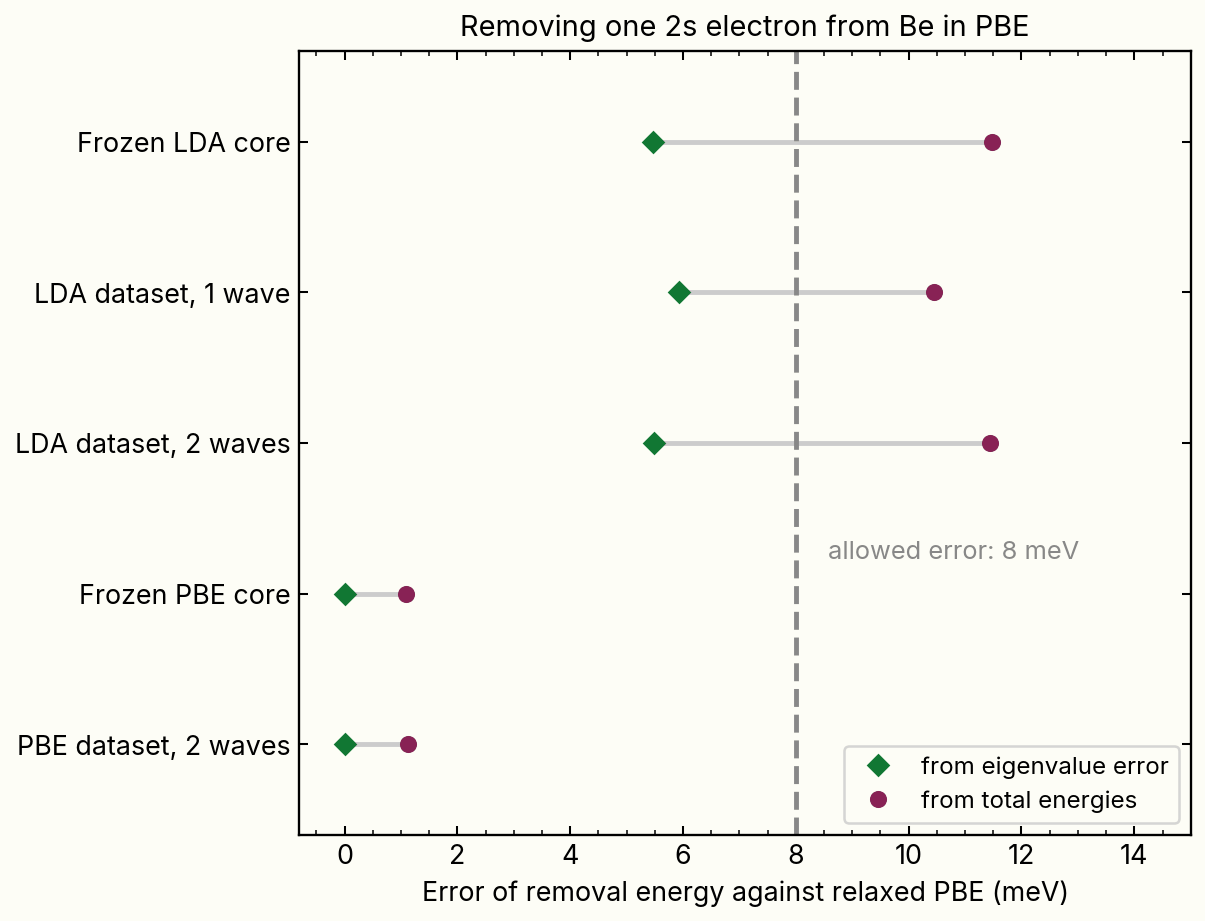

For your 8 meV limit, take the bottom row: the dataset generated in PBE, with two partial waves. You kept the LDA dataset because its diamonds lie left of the dashed line, but the circles are what has to pass.

**What the two markers measure**

A circle compares two total energies, neutral Be and Be⁺, so it gives the actual error in removing one electron. A diamond uses the neutral atom alone: it is the error of the 2s eigenvalue with its sign reversed, because electrons are being taken away, not added.

The eigenvalue is the slope $\partial E/\partial f$, where $E$ is the total energy and $f$ is the number of 2s electrons. The diamond therefore tells you how fast the error starts to grow at $f=2$. The circle adds up that growth all the way to $f=1$, so the two would agree if the rate stayed constant. It doesn't. In the top row the rate starts at about 5.5 meV per electron, yet the total after one electron is about 11.5 meV. The rate must rise above 11.5 somewhere on the way.

Could you keep the cheap test and patch it? The "Frozen PBE core" row suggests a way. Its core comes from the right functional, so its circle shows only the cost of not letting the 1s shell respond to the ionization. Add that cost to the top diamond. The sum is still left of the dashed line, while the top circle is well to the right. The patched test would approve the same unsuitable setting, because the harm done by the LDA core itself grows faster than in proportion to the charge removed.

**Why more partial waves won't rescue the LDA dataset**

Compare the circles in the top three rows. The top row has no partial-wave approximation at all: its valence orbital is solved in full, and only the 1s core is held in its LDA form. Going from one wave to two moves the PAW result towards that row, and away from your limit. Partial waves describe the valence orbital near the nucleus; they can't update a stored core. Selecting PBE at run time doesn't update it either.

The one-wave circle is a little nearer the line, but don't choose that setting for it. There, another error happens to offset part of the core error. With a different choice of the smooth local potential used to build the dataset, the one-wave error becomes 13.1 meV, against 11.8 meV with two waves.

**Choosing for a given tolerance**

| What you need for this removal energy | Setting |
|---|---|
| 8 meV | PBE dataset, two waves |
| Tighter, but still to the right of the bottom circle | The same dataset |
| Tighter than the bottom circle | A calculation in which the 1s shell can relax |

The last line is where changing the functional of the dataset stops helping. The two lowest circles nearly coincide, so what remains there is almost entirely the frozen core. Their diamonds sit at zero and give no warning of it.

These are errors against a PBE atom with all its orbitals relaxed, not against experiment, and the cation was kept spin-restricted. Use the numbers for this Be test only. For another element, or for a molecule or solid, repeat the comparison with total energies of two configurations that differ about as much as the ones you care about.